# Dividing a fixed dose time between two unsaturated half-reactions

A cycle of atomic layer deposition contains a dose of a precursor A lasting $t_A$ and a dose of a co-reactant B lasting $t_B$. The two half-reactions have saturation times $T_A$ and $T_B$ and conversions

$$a=1-e^{-t_A/T_A},\qquad b=1-e^{-t_B/T_B}.$$

Once the surface repeats itself from cycle to cycle, the growth per cycle is

$$g=g_{\rm sat}\,\frac{ab}{a+b-ab},\tag{1}$$

where $g_{\rm sat}$ is the growth per cycle with both half-reactions complete. At a fixed total dose time $t=t_A+t_B$, this growth is greatest when

$$\sqrt{T_A}\,\sinh\frac{t_A}{2T_A}=\sqrt{T_B}\,\sinh\frac{t_B}{2T_B}.\tag{2}$$

Each comment below takes up one phrase of this statement and supplies the steps behind it.

## 1. At "half-reaction": the premises

Equations (1) and (2) hold under four premises.

1. The surface carries a fixed number $n_s$ of equivalent, independent sites per unit area. Each site is either *open*, meaning that it can react with A, or *occupied*, meaning that it carries a fragment of A and can react with B.
2. A turns open sites into occupied ones, and B turns occupied sites into open ones. Both steps are irreversible and of first order in the fraction of sites able to react. Neither gas reacts with the other kind of site.
3. During a dose, the partial pressure of the reactant at the surface is constant, uniform and independent of the dose length. The temperature is constant. Purges between the doses remove the gas and leave the sites unchanged.
4. Each passage of a site from open to occupied and back adds one formula unit, of volume $v$, to the film. If every site makes the passage once per cycle, the film thickens by $g_{\rm sat}=n_sv$.

The occupied fraction is written $\theta$, so the open fraction is $1-\theta$.

## 2. At "saturation time": what sets it

Take the reactant to be an ideal gas with a Maxwell velocity distribution, molecular mass $m$, partial pressure $p$ and temperature $T_{\rm gas}$. By the Hertz–Knudsen formula, the number of molecules striking unit area in unit time is $p/\sqrt{2\pi mk_BT_{\rm gas}}$. One site presents an area $1/n_s$. If a molecule striking a site able to react does so with probability $s$, that site reacts at the rate $1/T_i$, where

$$T_i=\frac{n_s\sqrt{2\pi m_ik_BT_{\rm gas}}}{s_i\,p_i},\qquad i=A,B.\tag{3}$$

By premise 3, $T_A$ and $T_B$ stay constant when time is moved from one dose to the other. It is convenient to measure each dose in its own saturation time:

$$x=\frac{t_A}{T_A},\qquad y=\frac{t_B}{T_B}.$$

Both doses are taken to be positive and finite, so that $0<a<1$ and $0<b<1$.

## 3. At "conversion": a fraction of what

Let $\tau$ be the time since the start of a dose. Premise 2 gives

$$\frac{d\theta}{d\tau}=\frac{1-\theta}{T_A}\quad\text{during A},\qquad \frac{d\theta}{d\tau}=-\frac{\theta}{T_B}\quad\text{during B}.$$

The open fraction therefore decays exponentially during A, and the occupied fraction decays exponentially during B. Over a whole dose they are multiplied by $e^{-x}=1-a$ and $e^{-y}=1-b$ respectively. The doses act as the maps

$$\text{A}:\ \theta\mapsto\theta+a(1-\theta),\qquad \text{B}:\ \theta\mapsto(1-b)\,\theta.\tag{4}$$

Thus $a$ is the converted fraction *of the sites that were open when the dose began*. The fraction of all sites that take up A is $a(1-\theta)$, and it depends on what the preceding B dose left behind. The growth cannot be found until that remainder is known.

## 4. At "repeats itself": the periodic state

Let $\theta_n$ be the occupied fraction after $n$ complete cycles, each consisting of A followed by B. Applying the two maps (4) in turn gives

$$\theta_{n+1}=a(1-b)+r\,\theta_n,\qquad r=(1-a)(1-b)=e^{-(x+y)}.$$

Write $D=1-r=a+b-ab$. Setting $\theta_{n+1}=\theta_n$ gives the periodic value $\theta^-$ just before an A dose, and the A map then gives the value $\theta^+$ just after it:

$$\theta^-=\frac{a(1-b)}{D},\qquad \theta^+=\frac{a}{D}.\tag{5}$$

Subtracting the fixed-point equation from the recurrence leaves $\theta_{n+1}-\theta^-=r(\theta_n-\theta^-)$. Since $0<r<1$, every initial coverage converges to $\theta^-$, the deviation shrinking by the factor $r$ in each cycle.

In the periodic state, the fraction of sites filled by A equals the fraction reopened by B. Both are

$$\theta^+-\theta^-=\frac{ab}{D}.$$

Multiplication by $g_{\rm sat}$, according to premise 4, gives (1).

The start of deposition does not change the quantity to be optimised for a long run. Begin with all sites open, so that $\theta_n=\theta^-(1-r^n)$, and count thickness by the uptake of A. Cycle $n$ contributes $g_{\rm sat}\,a(1-\theta_{n-1})=g+g_{\rm sat}\,a\theta^-r^{n-1}$. Summing the geometric series over $N$ cycles gives the thickness

$$h_N=Ng+g_{\rm sat}\,a\theta^-\,\frac{1-r^N}{1-r}.$$

The second term is bounded as $N$ grows, so $h_N/N$ tends to $g$.

## 5. At the denominator: why the growth is more than the product $ab$

On a fully open surface, the fraction of sites that complete both steps in the first cycle is $ab$. A site that takes up A but misses B is not lost, however: it stays occupied and can finish in a later cycle. The denominator accounts for these sites. Because $D<1$, and because $D=a+b(1-a)=b+a(1-b)$ exceeds both $a$ and $b$,

$$ab<\frac{g}{g_{\rm sat}}<\min(a,b).$$

Following a single site gives the denominator a direct meaning. A newly opened site reacts at the $j$th A dose it meets with probability $a(1-a)^{j-1}$, and the mean of $j$ is $1/a$. It then needs $k$ doses of B, with mean $1/b$. The successful A dose and the first of the B doses belong to the same cycle, so the round trip takes $j+k-1$ cycles. The mean number of cycles per deposited unit is

$$M=\frac1a+\frac1b-1=\frac{g_{\rm sat}}{g},$$

which is the reciprocal form of (1).

This form is a sum of one term in $t_A$ and one term in $t_B$. Using

$$\frac1a-\frac12=\frac{1+e^{-x}}{2(1-e^{-x})}=\frac12\coth\frac x2$$

and the same identity for $b$, it becomes

$$M=\frac12\coth\frac{t_A}{2T_A}+\frac12\coth\frac{t_B}{2T_B}.\tag{6}$$

Maximising $g$ is the same as minimising $M$.

## 6. At the hyperbolic sines: where they come from

The derivative of $\coth z$ is $-1/\sinh^2z$. Differentiating (6) therefore gives

$$\frac{\partial M}{\partial t_A}=-\frac{1}{4T_A\sinh^2(x/2)},\qquad \frac{\partial M}{\partial t_B}=-\frac{1}{4T_B\sinh^2(y/2)}.\tag{7}$$

Both are negative, so lengthening either dose raises the growth and the whole available time should be used. With $t_B=t-t_A$, the derivative along the constraint is the first expression minus the second. It vanishes when

$$T_A\sinh^2\frac x2=T_B\sinh^2\frac y2\equiv\Lambda,\tag{8}$$

where the common value $\Lambda$ is a time. Both hyperbolic sines are positive, so taking square roots introduces no choice of sign and gives (2). The factors $\sqrt{T_A}$ and $\sqrt{T_B}$ come from the chain rule: a second of dosing advances $x$ by $1/T_A$ but advances $y$ by $1/T_B$, with the times in seconds.

The balance can also be written in terms of reaction rates. Differentiating (1), with $da/dt_A=(1-a)/T_A$ and $db/dt_B=(1-b)/T_B$, and inserting (5) gives

$$\frac{1}{g_{\rm sat}}\frac{\partial g}{\partial t_A}=\frac bD\,\frac{1-\theta^+}{T_A},\qquad \frac{1}{g_{\rm sat}}\frac{\partial g}{\partial t_B}=\frac aD\,\frac{\theta^-}{T_B}.$$

The factors $(1-\theta^+)/T_A$ and $\theta^-/T_B$ are the reaction rates per surface site at the ends of the two doses. Each is weighted by the conversion of the *other* half-reaction. At the optimum the two weighted rates are equal, so the end-of-dose rates of A and B stand in the ratio $a:b$.

## 7. At "greatest": existence, uniqueness and solution

A vanishing derivative does not by itself establish a maximum of $g$. Differentiating once more along the constraint gives

$$\frac{d^2M}{dt_A^2}=\frac{\cosh(x/2)}{4T_A^2\sinh^3(x/2)}+\frac{\cosh(y/2)}{4T_B^2\sinh^3(y/2)}>0.\tag{9}$$

Hence $M$ is strictly convex for $0<t_A<t$. It also diverges at both ends of this interval, where one of the doses vanishes. It therefore has a single stationary point, which is its global minimum and the global maximum of $g$.

To find that point, invert (8):

$$t_A=2T_A\operatorname{arsinh}\sqrt{\frac{\Lambda}{T_A}},\qquad t_B=2T_B\operatorname{arsinh}\sqrt{\frac{\Lambda}{T_B}}.\tag{10}$$

Each expression rises continuously from zero to infinity with $\Lambda$. Every total $t$ thus corresponds to one value of $\Lambda$, found by requiring the two expressions to add up to $t$. It also follows that both optimal doses lengthen when the total is increased.

## 8. At the division itself: which reaction gets more

Choose the labels so that A is the slower reaction, $T_A>T_B$. Equation (2) reads

$$\frac{\sinh(x/2)}{\sinh(y/2)}=\sqrt{\frac{T_B}{T_A}}<1,$$

so $x<y$ and $a<b$. The slower reaction is left less complete.

For a bound on the other side, define $S(z)=\sinh z/z$. Its power series $1+z^2/6+\dots$ has positive coefficients, so $S$ increases for $z>0$. Equation (2) becomes

$$\frac xy=\sqrt{\frac{T_B}{T_A}}\;\frac{S(y/2)}{S(x/2)},\tag{11}$$

and the last factor exceeds 1 because $y>x$. Since $t_A/t_B=(T_A/T_B)(x/y)$, the two inequalities combine to give

$$\sqrt{\frac{T_A}{T_B}}<\frac{t_A}{t_B}<\frac{T_A}{T_B}.\tag{12}$$

The slower reaction receives more time, but less than it would need to reach the same conversion as the faster one.

The two bounds are the limits for short and long totals. As $t\to0$, both values of $S$ in (11) tend to 1, and $t_A/t_B$ tends to $\sqrt{T_A/T_B}$.

For long totals, substitute $2\sinh(x/2)=a\,e^{x/2}$ and $2\sinh(y/2)=b\,e^{y/2}$ in (2) and take logarithms:

$$y-x=\ln\frac{T_A}{T_B}+2\ln\frac ab.$$

As $t\to\infty$, (12) forces both doses to grow without bound, so $a$ and $b$ tend to 1 and the last term vanishes. Solving the remaining linear equation with $t_B=t-t_A$ gives

$$t_A=\frac{T_A}{T_A+T_B}\,t-\frac{T_AT_B}{T_A+T_B}\ln\frac{T_A}{T_B}+o(1),$$

where $o(1)$ denotes a term that tends to zero. The optimum approaches division in proportion to the saturation times, with a fixed interval transferred from the slower reaction to the faster one.

## 9. At nearly equal saturation times: the shift and its worth

Introduce the mean saturation time $\bar T=(T_A+T_B)/2$ and the dimensionless quantities

$$\varepsilon=\frac{T_A-T_B}{T_A+T_B},\qquad \delta=\frac{t_A-t_B}{t},\qquad u=\frac{t}{2\bar T}.$$

Here $\varepsilon$ measures the mismatch of the reactions and $\delta$ the inequality of the doses. In these variables,

$$x=u\,\frac{1+\delta}{1+\varepsilon},\qquad y=u\,\frac{1-\delta}{1-\varepsilon},$$

and the logarithm of (2) is

$$\frac12\ln\frac{1+\varepsilon}{1-\varepsilon}+\ln\sinh\frac x2-\ln\sinh\frac y2=0.$$

For $\varepsilon=0$ the solution is $\delta=0$, and (6) gives $g=g_{\rm sat}\tanh(u/2)$.

Now expand at fixed $u$. To first order, $x=u+u(\delta-\varepsilon)$ and $y=u-u(\delta-\varepsilon)$. The derivative of $\ln\sinh(x/2)$ is $\tfrac12\coth(x/2)$, so the condition becomes

$$\varepsilon+u\coth\frac u2\,(\delta-\varepsilon)=0.$$

Marking optimal values with an asterisk,

$$\delta^*=\varepsilon\left[1-\frac{\tanh(u/2)}{u}\right]+O(\varepsilon^3).\tag{13}$$

The absence of a quadratic term follows from symmetry. The coefficient of $\delta$ in the linearised condition is nonzero, so $\delta^*$ is a smooth function of $\varepsilon$ by the implicit function theorem. Exchanging the labels A and B reverses the signs of both $\varepsilon$ and $\delta$, so that function is odd. The bracket tends to $1/2$ for small $u$ and to 1 for large $u$, in agreement with the two limits of comment 8.

The optimum passes from the square-root division at short totals towards the proportional division, $\delta^*/\varepsilon=1$, at long ones, with most of the change between $u=1$ and $u=10$. The figure shows $\delta^*/\varepsilon$ against $u$ from the first-order formula (13) and from the exact condition (2) for $T_A/T_B=3$ and $9$, that is, $\varepsilon=1/2$ and $4/5$. The formula underestimates the shift at these large mismatches, but it remains a fair guide even when one reaction is three times slower than the other.

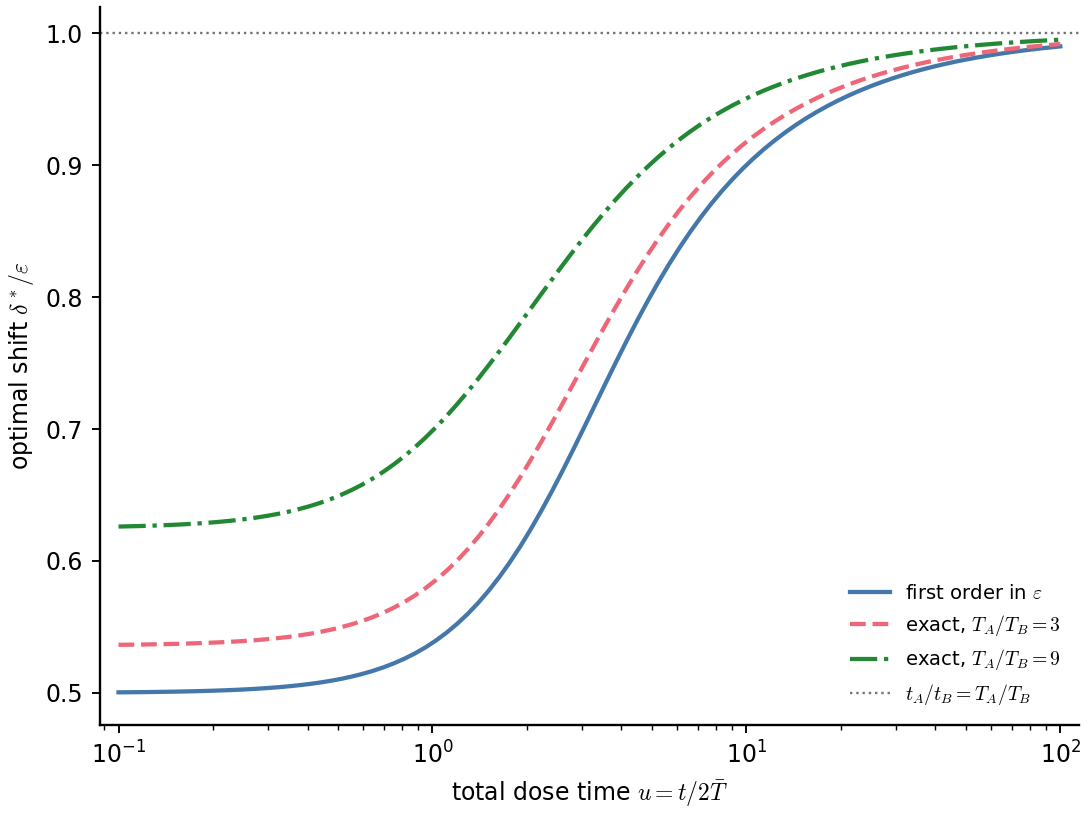

The cost of missing the optimum follows from the curvature (9). Since $t_A=t(1+\delta)/2$, each derivative with respect to $\delta$ brings a factor $t/2=u\bar T$. At $\varepsilon=\delta=0$,

$$M=\coth\frac u2,\qquad \frac{\partial^2M}{\partial\delta^2}=\frac{u^2\cosh(u/2)}{2\sinh^3(u/2)}.$$

The relative loss of growth is $L=1-g/g^*=(M-M^*)/M$. Expanding $M$ about its minimum, where the linear term vanishes, gives to second order in $\varepsilon$ and $\delta$

$$L\simeq\left[\frac{u}{2\sinh(u/2)}\right]^2(\delta-\delta^*)^2.\tag{14}$$

The bracket is $1/S(u/2)$ and is less than 1. For equal doses, $\delta=0$, equations (13) and (14) therefore give a loss smaller than $\varepsilon^2$ at this order. A small mismatch shifts the optimal doses in first order, while the growth recovered by following that shift is of second order.

## 10. At "fixed total": how the purges enter

Let the two purges together take a time $t_p>0$ that is independent of the doses. The growth per unit time is then $g/(t+t_p)$. At fixed $t$ the denominator is constant, so (2) also gives the fastest deposition for that total. The purge time enters when the total itself is chosen.

That choice requires minimising $(t+t_p)M^*(t)$. Along the optimal divisions, both derivatives in (7) equal $-1/(4\Lambda)$, and the increments of the two doses add up to $dt$. Hence $dM^*/dt=-1/(4\Lambda)$, and

$$\frac{d}{dt}\big[(t+t_p)M^*\big]=\frac{4\Lambda M^*-t-t_p}{4\Lambda}.$$

Multiply (6) by $4\Lambda$, using the A form of (8) in the first term and the B form in the second. The identity $2\sinh(z/2)\cosh(z/2)=\sinh z$ then gives $4\Lambda M^*=T_A\sinh x+T_B\sinh y$. With $t=T_Ax+T_By$, the derivative vanishes when

$$T_A(\sinh x-x)+T_B(\sinh y-y)=t_p.\tag{15}$$

By (10), the left side rises from zero to infinity with $\Lambda$. The derivative therefore changes sign once, from negative to positive, and (10) with (15) fixes the single pair of doses that gives the greatest growth per unit time.

## 11. Numerical illustration: diethylzinc and water

Take A to be diethylzinc and B to be water. Assume a two-state scheme in which an open site is a surface hydroxyl group and an occupied site carries an ethylzinc group:

$$\text{surface–OH}+\mathrm{Zn(C_2H_5)_2}\to\text{surface–O–}\mathrm{ZnC_2H_5}+\mathrm{C_2H_6},$$

$$\text{surface–O–}\mathrm{ZnC_2H_5}+\mathrm{H_2O}\to\text{surface–O–ZnOH}+\mathrm{C_2H_6}.$$

One round trip adds one ZnO unit and restores the hydroxyl group. The assumed parameters are a site density of 5 nm⁻², a volume of 0.024 nm³ per unit, and reaction probabilities of 0.002 for diethylzinc and 0.0002 for water. They give $g_{\rm sat}$ = 0.120 nm. All the results below belong to this model.

Let the gas temperature be 450 K, with partial pressures of 2 Pa for diethylzinc and 9 Pa for water. The molecular masses are 123.5 amu and 18.02 amu. Equation (3) gives $T_A$ = 111.8 ms and $T_B$ = 94.9 ms, a mismatch of $\varepsilon$ = 0.0818.

Allow a total dose time of 400 ms, so that $u$ = 1.93. The two expressions (10) add up to this total at $\Lambda$ = 131.2 ms, giving

- diethylzinc: $t_A$ = 210.1 ms, with conversion $a$ = 0.847;
- water: $t_B$ = 189.9 ms, with conversion $b$ = 0.865.

The slower diethylzinc step has the longer dose and the lower conversion. The dose ratio, 1.106, lies between the bounds 1.085 and 1.178 of (12). The computed inequality of the doses is $\delta^*$ = 0.0503, and the first-order formula (13) gives 0.0502.

The occupied fraction alternates between $\theta^-$ = 0.117 and $\theta^+$ = 0.865, and a departure from this periodic state shrinks by the factor $r$ = 0.0207 per cycle. The growth per cycle is 0.0898 nm.

The table compares the optimum with three other divisions of the same total. The last column uses (14) with the computed $\delta^*$.

| Division | $t_A$ (ms) | $t_B$ (ms) | $g/g_{\rm sat}$ | Loss from (1) (%) | Loss from (14) (%) |
|---|---|---|---|---|---|
| Equal doses | 200.0 | 200.0 | 0.74664 | 0.186 | 0.187 |
| $t_A/t_B=\sqrt{T_A/T_B}$ | 208.2 | 191.8 | 0.74798 | 0.00643 | 0.00642 |
| Optimum (2) | 210.1 | 189.9 | 0.74803 | 0 | 0 |
| $t_A/t_B=T_A/T_B$ | 216.4 | 183.6 | 0.74748 | 0.0738 | 0.0733 |

Finally, let the purges take 2 s in all. The optimally divided total above then deposits 0.0374 nm/s. Releasing the total and solving (15) gives $t_A$ = 356 ms and $t_B$ = 316 ms, for which $g/g_{\rm sat}$ = 0.926 and the rate is 0.0416 nm/s. In this model, with its nearly equal saturation times, choosing the best total raises the rate by 11 %, more than ten times the 0.19 % gained by replacing equal doses with the optimal division of the original total.